# Chlorine budget of a GaAs etch cycle, read backwards

I want three quantities from one run: the chlorine uptake $N$ (Cl atoms per area and cycle), the density $n$ of GaAs formula units, and the fraction $u$ of the chlorine that leaves bound to Ga or As.

**Premises.** Chlorination adds chlorine and nothing leaves. In the argon-ion step Ga and As leave in equal numbers, solely as GaCl$_3$ and AsCl$_3$; the remaining chlorine leaves without them. Each cycle ends with the surface it began with, and the removal is laterally uniform.

**Data, made for this exercise** (± is one standard deviation):

| Reading | Value | ± |
|---|---|---|
| mass gain per chlorination, $G$ (kg/m²) | 8.83 × 10⁻⁷ | 10⁻⁸ |
| net mass loss after $K=$ 100 cycles, $L$ (kg/m²) | 4.80 × 10⁻⁵ | 4 × 10⁻⁷ |
| etched depth after the same cycles, $H$ (nm) | 9.1 | 0.1 |

Both masses also share a balance calibration error of relative standard deviation $\sigma_c=$ 0.02. All four errors are independent with zero mean. I take the atomic masses as error-free: Cl 35.45 amu, Ga 69.723 amu, As 74.922 amu.

## The budget

Let a compound MX leave as MCl$_p$ and XCl$_q$, with $p+q>0$. A step of depth $h$ removes $nh$ formula units per area, which carry off $(p+q)nh$ chlorine atoms. The unused chlorine is $N-(p+q)nh$. It cannot be negative, so

$$h\le h_{\max}=\frac{N}{(p+q)\,n}.$$

If X leaves as an element, $q=0$. Here $p=q=3$, so $p+q=6$.

## Inversion

The gain is pure chlorine and the net loss is pure GaAs. With $\nu$ the formula units removed per area and cycle,

$$N=\frac{G}{m_{\rm Cl}},\qquad \nu=\frac{L}{K(m_{\rm Ga}+m_{\rm As})},\qquad h=\frac HK,$$

$$n=\frac{\nu}{h},\qquad u=\frac{6\nu}{N},\qquad h_{\max}=\frac{N}{6n}=\frac hu.$$

The mass readings fix $N/\nu=$ 7.51 chlorine atoms per formula unit. Turning this into $u$ takes the premise about the products: with $q=0$ the same data would give half the $u$.

## Errors

I write $\epsilon_c$ for the shared relative error and $\epsilon_G,\epsilon_L,\epsilon_H$ for the separate ones. To first order,

$$\delta\ln N=\epsilon_c+\epsilon_G,\qquad \delta\ln n=\epsilon_c+\epsilon_L-\epsilon_H,$$
$$\delta\ln u=\epsilon_L-\epsilon_G,\qquad \delta\ln h_{\max}=\epsilon_G-\epsilon_L+\epsilon_H.$$

Independence turns these into relative variances:

$$\sigma_N^2=\sigma_c^2+\sigma_G^2,\qquad \sigma_n^2=\sigma_c^2+\sigma_L^2+\sigma_H^2,$$
$$\sigma_u^2=\sigma_G^2+\sigma_L^2,\qquad \sigma_{h_{\max}}^2=\sigma_G^2+\sigma_L^2+\sigma_H^2.$$

The calibration error cancels in $u$ and $h_{\max}$. If I start from $N$ and $n$ instead, I must keep their covariance: $\sigma_{h_{\max}}^2=\sigma_N^2+\sigma_n^2-2\sigma_c^2$.

$\sigma_c$ is varied in the plot, while the readings and their separate errors keep the values in the data table. The relative standard deviations of $N$ and $n$ rise with it, whereas those of $u$ and $h_{\max}$ stay at 1.4 % and 1.8 %. At the given $\sigma_c$, marked by the vertical line, both $u$ and $h_{\max}$ are relatively more precise than $N$ and $n$.

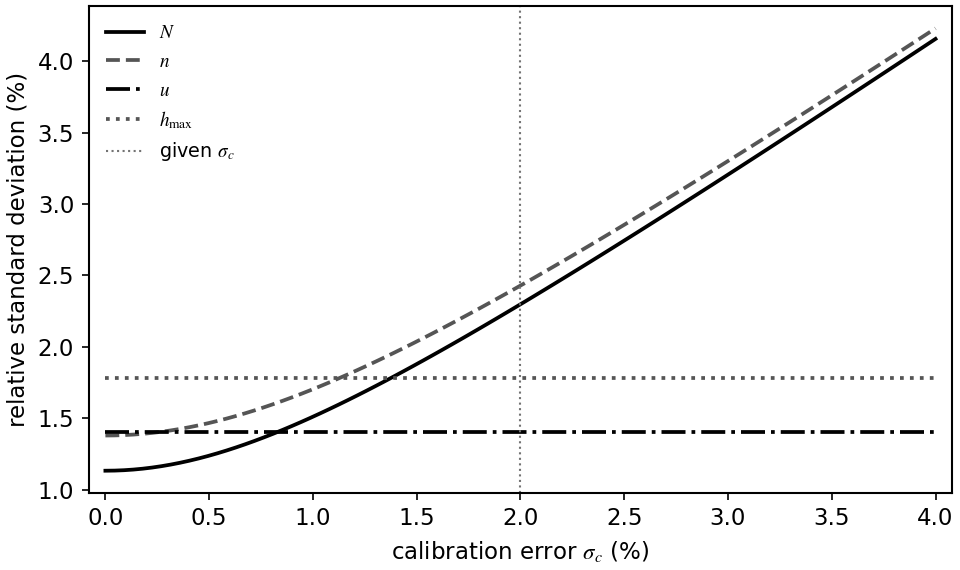

## Inferred values

| Quantity | Value | ± |
|---|---|---|
| $N$ (cm⁻²) | 1.50 × 10¹⁵ | 3.4 × 10¹³ |
| $n$ (cm⁻³) | 2.20 × 10²² | 5.3 × 10²⁰ |
| $u$ | 0.799 | 0.011 |
| $h_{\max}$ (nm) | 0.1138 | 0.0020 |

The measured step is 0.0910 nm per cycle, below $h_{\max}$. The unused fraction $1-u=$ 0.201 exceeds three standard deviations of $u$, so under these premises the data resolve chlorine that leaves without removing GaAs.